One magnetic contact feeds electron spins into a long channel, and a second one detects them. A field $B$ points 60° away from the direction in which both contacts prefer to be magnetized. In this model calculation, spin is lost equally fast in all directions, so the part along the field depends only on the angle $\theta$ between magnets and field. It is projected once on entry and once on detection, which gives $\cos^2\theta$. Follow the orange dashed line in panel (b) as it climbs away from the grey dotted one.

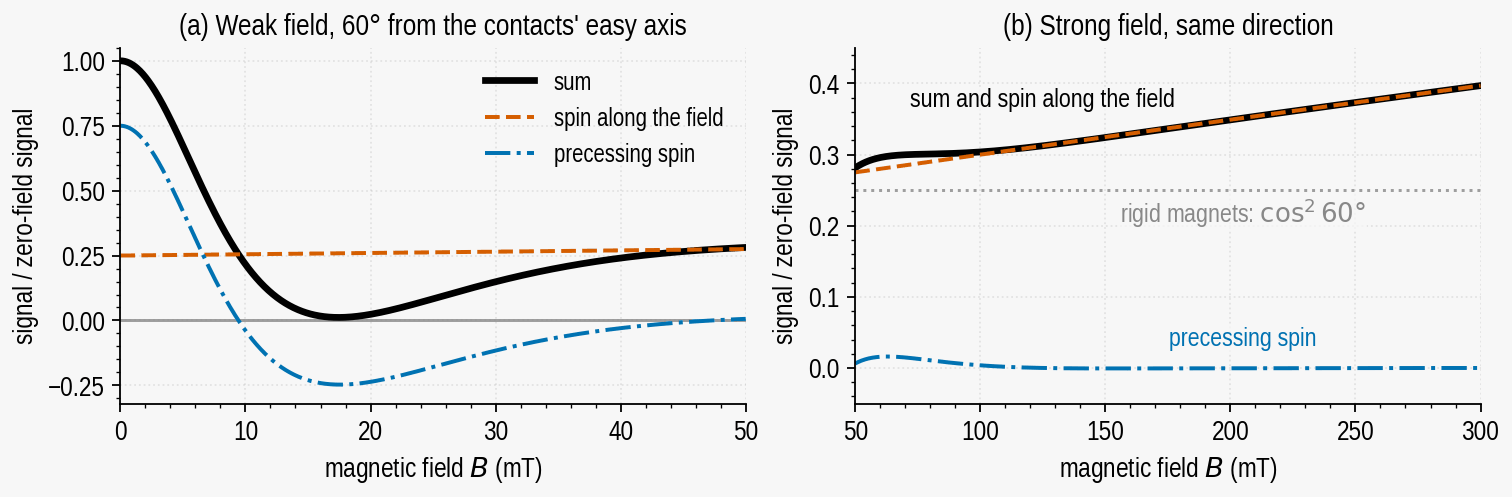

Read its height to about ±0.005, then take $\theta=\arccos\sqrt{\text{height}}$. Whatever is missing from 60° is the angle $\gamma$ by which the magnets have turned towards the field.

| $B$ (mT) | height | $\theta$ | $\gamma=60°-\theta$ |
|---|---|---|---|
| 100 | 0.30 | 56.8° | 3.2° |
| 200 | 0.35 | 53.7° | 6.3° |
| 300 | your reading | … | … |

The reading error makes each angle uncertain by about 0.3°.

The last column shows how little the magnets move. At 200 mT a turn of some 6° has lifted the signal from 0.25 to 0.35, which is 40% more. The detector measures the black sum, but from about 120 mT upwards this runs along the orange line, because the precessing spins arrive pointing many ways and cancel. There the measured signal itself works as a sensitive protractor, since $\cos^2\theta$ is steep near 60°.

The angles also tell how stiffly the magnets are held. Call $B_A$ the field that, applied at right angles to the preferred direction, would just turn them fully. The field's pull balances the magnets' resistance when

$$B\sin\theta=B_A\sin\gamma\cos\gamma.$$

The 200 mT row gives

$$B_A\approx\frac{200\ \text{mT}\times\sin 53.7°}{\sin 6.3°\,\cos 6.3°}\approx 1500\ \text{mT},$$

or 1.4 to 1.6 T with the reading error. Now fill in the last row and calculate $B_A$ from it. The turn is larger there, so the same reading error matters less, and your value should be the better one.